# The square law for the flat-band shift of an irradiated oxide

> An absorbed dose $D$ creates $gD$ electron–hole pairs per unit volume in an oxide of thickness $t$ and permittivity $\varepsilon_{ox}$. A fraction $f$ of the holes is trapped at the silicon interface. Before saturation the flat-band voltage shifts by
>
> $$\Delta V=-\frac{q\,g\,f\,D\,t^{2}}{\varepsilon_{ox}}. \tag{1}$$

## Beside the symbols: conventions and premises

Units are SI, $q$ is the positive elementary charge, and $\varepsilon_{ox}=\kappa\varepsilon_0$ is the absolute permittivity of the oxide. The coordinate $x$ runs from a top electrode at $x=0$ to the silicon at $x=t$. The field $E$ is positive when it points towards the silicon.

The electrode voltage $V$ and the silicon surface potential $\psi_s$ are both measured from the interior of the silicon. Flat band means $\psi_s=0$, with no net charge in the silicon. The flat-band voltage is $V_0$ before the exposure and $V_0+\Delta V$ after it.

The model has five premises.

- **P1, geometry.** The oxide is planar and homogeneous, and all quantities depend on $x$ but not on the lateral position. The oxide is uncharged before the exposure. The silicon is n-type, in equilibrium, and neutral and field-free in its interior.
- **P2, generation.** The dose is uniform through the oxide. One pair is created per absorbed energy $w$, independent of $t$. A fraction $Y$ of the pairs, called the yield and fixed by the local field, escapes immediate recombination.
- **P3, transport.** The surviving electrons leave through the electrode, without being trapped and without recombining with trapped holes. The surviving holes travel to the silicon interface. Neither contact injects carriers. The exposure is taken to be so slow that the charge in transit is omitted from Gauss's law, and the shift is read after the last carriers have arrived.
- **P4, trapping.** A sheet at $x=t$ holds $N_T$ initially neutral traps per unit area, each of capture cross-section $\sigma$, with $\sigma N_T\le 1$. Neither parameter depends on thickness or field. When $N$ traps per unit area are filled, an arriving hole is captured with probability $\sigma(N_T-N)$ and otherwise passes into the silicon. Captured holes stay, and no other charged defects or interface states form.
- **P5, bias.** During the exposure a source holds $U=V-V_0$ at a fixed positive value. The silicon surface is then accumulated, and for the purpose of finding the oxide field during the exposure it is treated as a conductor, with $\psi_s$ set to zero.

## Beside "creates $gD$ pairs": from energy to number

Dose is energy absorbed per unit mass of oxide, measured in gray, with 1 Gy = 1 J/kg. An oxide of mass density $\rho_m$ therefore absorbs the energy $\rho_m D$ per unit volume. Division by the energy per pair gives $\rho_m D/w$ pairs per unit volume, so

$$g=\frac{\rho_m}{w}. \tag{2}$$

This $g$ counts pairs before any of them recombine, and by P2 it contains no thickness. A column of unit area through the oxide receives $gDt$ pairs.

## Beside "the flat-band voltage shifts": why position matters

Let the oxide contain an arbitrary fixed charge density $\rho(x)$, and let the silicon carry the charge $Q_s$ per unit area. The applied voltage is the sum of the contact-potential term, the drop in the silicon and the drop across the oxide:

$$V=V_0+\psi_s+\int_0^t E(x)\,dx. \tag{3}$$

The contact-potential term equals $V_0$ because an uncharged oxide at flat band carries no field.

Apply Gauss's law to a box of unit cross-section with one face at $x$ in the oxide and the other in the field-free interior of the silicon. The outward flux of the displacement field is $-\varepsilon_{ox}E(x)$. The enclosed charge is $Q_s$ plus the oxide charge between $x$ and $t$. Hence

$$E(x)=-\frac{1}{\varepsilon_{ox}}\left[Q_s+\int_x^t\rho(x')\,dx'\right]. \tag{4}$$

Inserting (4) into (3) produces a double integral over the triangle $0<x<x'<t$. At fixed $x'$ the variable $x$ covers a length $x'$, so exchanging the order of integration gives

$$\int_0^t dx\int_x^t\rho(x')\,dx'=\int_0^t x'\rho(x')\,dx'.$$

The voltage balance becomes

$$V=V_0+\psi_s-\frac{Q_s t}{\varepsilon_{ox}}-\frac{1}{\varepsilon_{ox}}\int_0^t x\,\rho(x)\,dx. \tag{5}$$

At flat band $\psi_s$ and $Q_s$ both vanish, which leaves

$$\Delta V=-\frac{1}{\varepsilon_{ox}}\int_0^t x\,\rho(x)\,dx. \tag{6}$$

Each charge is weighted by its distance from the electrode. A sheet at the electrode causes no shift, and a given positive charge causes the largest shift when it lies at the silicon. For $N$ holes per unit area at the interface, (6) gives

$$\Delta V=-\frac{qNt}{\varepsilon_{ox}}=-\frac{qN}{C_{ox}},\qquad C_{ox}=\frac{\varepsilon_{ox}}{t}. \tag{7}$$

The sign follows from neutrality. At flat band the silicon carries no charge, so the electrode must carry $-qN$, and this requires a more negative voltage.

In equilibrium $Q_s$ is a function of $\psi_s$ set by the silicon, and the last term of (5) does not depend on $\psi_s$. The voltage needed to reach any chosen surface potential therefore moves by the same $\Delta V$. The doping does not enter the shift.

## Beside the bias: the trapped sheet does not screen the driving field

The yield depends on the field, so the field must be known while charge builds up. Place the trapped sheet at a distance $\delta$ from the silicon. Call the field $E_1$ between electrode and sheet, and $E_2$ between sheet and silicon. Under P5, the voltage balance (3) and Gauss's law at the sheet read

$$E_1(t-\delta)+E_2\,\delta=U,\qquad E_2-E_1=\frac{qN}{\varepsilon_{ox}}.$$

Their solution is

$$E_1=\frac{U}{t}-\frac{qN}{\varepsilon_{ox}}\frac{\delta}{t},\qquad E_2=\frac{U}{t}+\frac{qN}{\varepsilon_{ox}}\left(1-\frac{\delta}{t}\right). \tag{8}$$

For the interface sheet of P4, $\delta\to0$, and the field throughout the generating volume keeps its initial value $E_0=U/t$, whatever $N$ is. The yield is then uniform in $x$ and constant during the exposure. Since $E_0>0$, the field drives holes towards the silicon and electrons towards the electrode, as P3 requires.

By (4), the silicon charge is $Q_s=-\varepsilon_{ox}E_2$. For $\delta\to0$ it corresponds to an excess of electrons per unit area

$$n_s=\frac{\varepsilon_{ox}E_0}{q}+N. \tag{9}$$

At fixed bias, each trapped hole thus draws one further electron to the silicon surface.

## Beside "a fraction $f$": two fractions in one symbol

Let $n_h$ be the density of mobile holes, $j$ their particle flux in the direction of increasing $x$, and $\tau$ the time. By P2 and P3 holes are supplied at a uniform rate and are not lost inside the oxide, so the continuity equation is

$$\frac{\partial n_h}{\partial\tau}+\frac{\partial j}{\partial x}=Y g\,\frac{dD}{d\tau}.$$

Integrate from before the exposure until the last hole has arrived. The first term contributes zero, because $n_h$ vanishes at both ends of this interval. The number of holes per unit area that have crossed the plane $x$ is $\int j\,d\tau$, and its derivative with respect to $x$ is therefore $YgD$. It is zero at $x=0$, where no holes are injected. The number per unit area that reaches the interface is then

$$\Phi=\int_0^t YgD\,dx=YgDt. \tag{10}$$

The hole mobility has dropped out, since (10) counts arrivals regardless of when they occur.

In the limit $N/N_T\to0$, the capture probability of P4 is the constant $p=\sigma N_T$. The trapped density is then

$$N=p\,\Phi=f\,gDt,\qquad f=Yp. \tag{11}$$

The fraction $f$ refers to all the holes created. It is the probability of escaping recombination multiplied by the probability of capture on arrival.

## Beside the exponent: where each factor of $t$ comes from

Substitution of (11) into (7) gives

$$\Delta V=-\underbrace{q\,f\,gDt}_{\text{charge per area}}\times\underbrace{\frac{t}{\varepsilon_{ox}}}_{1/C_{ox}}=-\frac{q\,g\,f\,D\,t^{2}}{\varepsilon_{ox}},$$

which is (1). One factor of $t$ is the depth of oxide from which the interface collects holes. The other is the distance between those holes and the electrode that must balance them at flat band. The units agree: $qgDt^2$ is a charge per length, and division by a permittivity in farads per metre leaves volts.

Two consequences hold for oxides of equal $g$, $f$ and $\varepsilon_{ox}$. The dose that produces a prescribed shift varies as $1/t^2$. The trapped density (11), and with it the added electron density in (9), varies as the first power of $t$ at a given dose.

## Beside "at the silicon interface": charge of finite depth

Keep the total trapped charge at $qfgDt$, but let it be spread through the oxide with centroid

$$\bar x=\frac{\int_0^t x\,\rho\,dx}{\int_0^t\rho\,dx}.$$

Equation (6) then gives

$$\Delta V=-\frac{q\,g\,f\,D\,t^{2}}{\varepsilon_{ox}}\;\frac{\bar x}{t}. \tag{12}$$

A profile that stretches in proportion to the thickness has a fixed ratio $\bar x/t$. It preserves the square law and changes the coefficient. Uniform trapping, for instance, has $\bar x=t/2$ and gives half the shift (1).

A profile with a depth of its own behaves differently. Take $\rho\propto e^{-(t-x)/\lambda}$, with $\lambda$ independent of $t$, and write $s=t-x$ for the distance from the silicon. The two integrals needed are

$$\int_0^t e^{-s/\lambda}\,ds=\lambda\left(1-e^{-t/\lambda}\right),\qquad \int_0^t s\,e^{-s/\lambda}\,ds=\lambda^2\left(1-e^{-t/\lambda}\right)-\lambda t\,e^{-t/\lambda}.$$

Their ratio is $t-\bar x$, so

$$\frac{\bar x}{t}=1-\frac{\lambda}{t}+\frac{1}{e^{t/\lambda}-1}. \tag{13}$$

The last term is positive, and $\bar x$ cannot exceed $t$. Spreading the charge in this way therefore reduces the magnitude of the shift by a fraction smaller than $\lambda/t$. The limit $\lambda/t\to0$ restores (1).

## Beside "before saturation": the dose scale

When the filled traps are counted, P4 says that a further $d\Phi$ arriving holes raise the trapped density by

$$dN=\sigma\,(N_T-N)\,d\Phi.$$

Separating the variables and starting from $N=0$ gives $-\ln(1-N/N_T)=\sigma\Phi$, or

$$N=N_T\left(1-e^{-\sigma\Phi}\right). \tag{14}$$

By (10), the exponent is proportional to the dose. Define

$$u=\sigma\Phi=\frac{D}{D_s},\qquad D_s=\frac{1}{\sigma Ygt}=\frac{N_T}{fgt}, \tag{15}$$

where $f=Y\sigma N_T$ keeps its meaning as the initial trapped fraction. Equation (7) becomes

$$\Delta V=-\frac{qN_Tt}{\varepsilon_{ox}}\left(1-e^{-u}\right)=-\frac{q\,g\,f\,D\,t^{2}}{\varepsilon_{ox}}\;\frac{1-e^{-u}}{u}. \tag{16}$$

The last factor equals $\int_0^1e^{-uy}\,dy$. For positive $uy$ the integrand lies between $1-uy$ and $1$, and integration of these bounds gives

$$1-\frac{u}{2}<\frac{1-e^{-u}}{u}<1. \tag{17}$$

"Before saturation" therefore means $D\ll D_s$. Equation (1) overstates the magnitude of the shift by less than the fraction $D/2D_s$ of its own value. Because $D_s$ varies as $1/t$ at fixed field, a thicker oxide leaves the square-law range at a lower dose.

The local thickness exponent is defined as $m=\partial\ln|\Delta V|/\partial\ln t$. At fixed dose and field $u$ is proportional to $t$, so the first form of (16) gives

$$m=1+\frac{u\,e^{-u}}{1-e^{-u}}=1+\frac{u}{e^{u}-1}. \tag{18}$$

This tends to 2 as $u\to0$ and to 1 as $u\to\infty$. With all traps filled, the charge no longer depends on the collecting depth. The shift then has the limiting value $-qN_Tt/\varepsilon_{ox}$, whose single factor of $t$ comes from the capacitance.

## Beside a comparison of two oxides: what is held fixed

Equation (1) is a square law in $t$ when $f$ is the same for the oxides compared. Under P2 and P4 this is ensured by exposing them at the same field. Exposing them at the same voltage gives the thicker oxide the weaker field.

To find the effect, assume the model yield

$$Y(E)=\frac{E}{E+E_c}, \tag{19}$$

with a constant field $E_c$. At fixed $U$ this is $Y=U/(U+E_ct)$, and

$$\frac{\partial\ln Y}{\partial\ln t}=-\frac{E_ct}{U+E_ct}=-(1-Y).$$

Before saturation $|\Delta V|$ is proportional to $Yt^2$. The exponent at fixed voltage is therefore

$$m=2-(1-Y)=1+Y. \tag{20}$$

It lies between 1 and 2 although the traps are far from full. Equation (1) still holds for each oxide, with that oxide's own $f$.

## Beside the electrode: what the source supplies

Change P5 in one respect: charge the electrode to $U$ and disconnect it before the exposure. Its charge per unit area is $\varepsilon_{ox}E$, and the electrons it collects are no longer removed. A dose increment delivers $Ygt\,dD$ electrons per unit area, so

$$\varepsilon_{ox}\,dE=-q\,Y(E)\,g\,t\,dD.$$

With the yield (19) the variables separate as $(1+E_c/E)\,dE=-(qgt/\varepsilon_{ox})\,dD$. Integration from the initial field $E_0$ gives

$$E_0-E+E_c\ln\frac{E_0}{E}=\frac{q\,g\,t\,D}{\varepsilon_{ox}}. \tag{21}$$

The left side falls monotonically from infinity to zero as $E$ rises from zero to $E_0$. Each dose therefore determines one field in that interval.

One hole reaches the interface for each electron that reaches the electrode, so

$$\Phi=\frac{\varepsilon_{ox}(E_0-E)}{q}<\frac{\varepsilon_{ox}E_0}{q}. \tag{22}$$

Equation (14) was derived without assuming a constant yield, so it still applies, and with (17) it gives $N<p\Phi$. The shift read after the source is reconnected obeys

$$|\Delta V|<p\,E_0t=p\,U. \tag{23}$$

This bound holds at any dose and is linear in $t$ at fixed initial field. A disconnected electrode thus introduces a second kind of saturation, in which the driving field is used up whether or not the traps are full.

## Numerical illustration: field oxide between p⁺ pixels

Consider a model hybrid sensor with p⁺ pixels in n-type silicon, separated by a field oxide of thickness 700 nm that absorbs 100 Gy. Assume that the pixel junctions are unbiased during the exposure, that an electrode covers the oxide, and that the gap is wide enough for P1 to be adopted at its centre. The following parameters are assumed, and all results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Relative permittivity $\kappa$ | 4 |
| Mass density $\rho_m$ | 2200 kg/m³ |
| Energy per pair $w$ | 18 eV |
| Bias $U$ | 7 V |
| Yield parameter $E_c$ | 400 kV/cm |
| Trap density $N_T$ | 5 × 10¹² cm⁻² |
| Capture cross-section $\sigma$ | 2 × 10⁻¹⁴ cm² |

**The charge.** Equation (2) gives a generation constant of 7.63 × 10¹⁴ pairs per cm³ and gray, so the dose creates 5.34 × 10¹² pairs per cm² of oxide. The field is 100 kV/cm, at which (19) gives a yield of 0.200. The capture probability is 0.100, and the trapped fraction $f$ is 0.0200. By (11), the interface holds 1.07 × 10¹¹ holes per cm².

**The shift.** The oxide capacitance is 5.06 nF/cm², and (1) gives a flat-band shift of **−3.38 V**.

**The range of validity.** The saturation dose (15) is 4680 Gy, so $u$ is 0.0214. By (17), trap filling changes the shift by less than 1.07 % of the square-law value. Spreading the same charge over an assumed depth $\lambda$ of 5 nm would reduce the magnitude by 0.714 %, according to (13). The table follows the same oxide to higher doses, where the shift approaches −158 V.

| Dose (Gy) | $u$ | Square law (1), in V | With filling (16), in V | Exponent (18) |
|---|---|---|---|---|
| 100 | 0.0214 | −3.38 | −3.35 | 1.99 |
| 2000 | 0.427 | −67.6 | −55.0 | 1.80 |
| 20000 | 4.27 | −676 | −156 | 1.06 |

**The thickness.** At 100 Gy and the same field, (1) gives a shift of −0.0338 V for a 70 nm oxide with the same parameters. The field oxide shifts 100 times as far. At the same voltage instead, the thin oxide has a yield of 0.714 and a shift of −0.121 V, and the ratio falls to 28.

**The electrode.** With the electrode of the field oxide disconnected, (21) leaves a field of 0.306 kV/cm after 100 Gy. Equations (22), (14) and (7) then give a shift of −0.696 V, within the bound of 0.700 V set by (23). The square-law value exceeds this bound in magnitude, so reaching it requires the source to stay connected.

Both saturations appear as plateaus when $|\Delta V|$ is plotted against dose for the 700 nm oxide at an initial field of 100 kV/cm. With the source connected, the shift (16) follows the square law (1) until $D$ approaches $D_s$, and levels off at 158 V as the traps fill. With the electrode disconnected, the field is used up at a far lower dose, and the shift levels off just below $pU$, or 0.700 V, with almost all traps still empty.

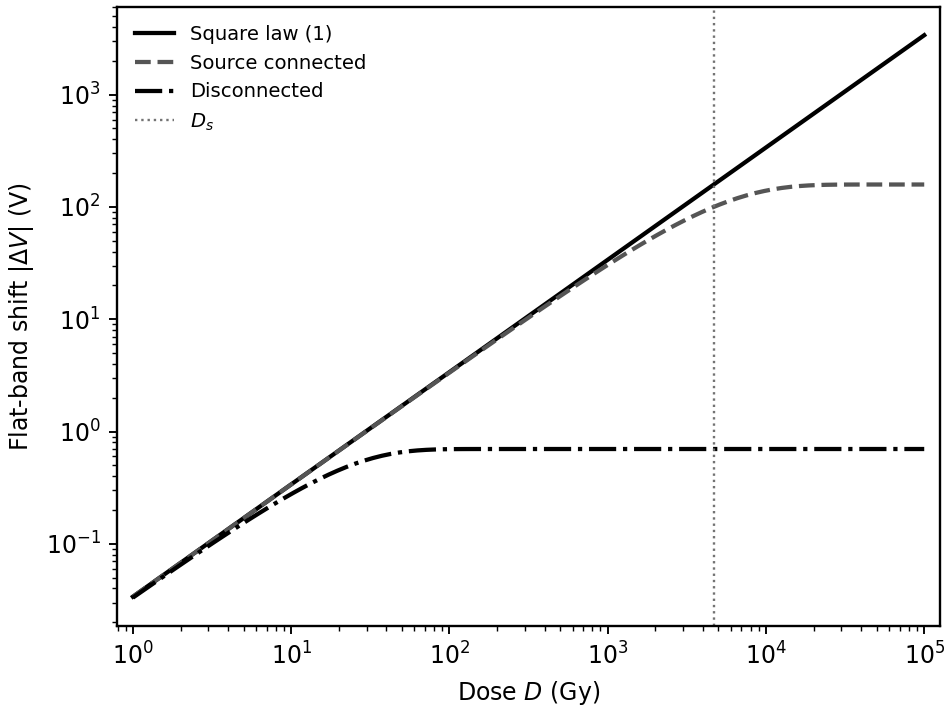

**The gap between the pixels.** With the source connected, (9) and (14) show that 100 Gy raises the excess electron density under the field oxide from 2.21 × 10¹¹ cm⁻² to 3.27 × 10¹¹ cm⁻². The trapped holes drive the n-type surface further into accumulation, away from the inversion that would join neighbouring p⁺ pixels by a hole channel. Returning the gap to flat band requires an electrode voltage 3.35 V below $V_0$, against the square-law estimate of 3.38 V.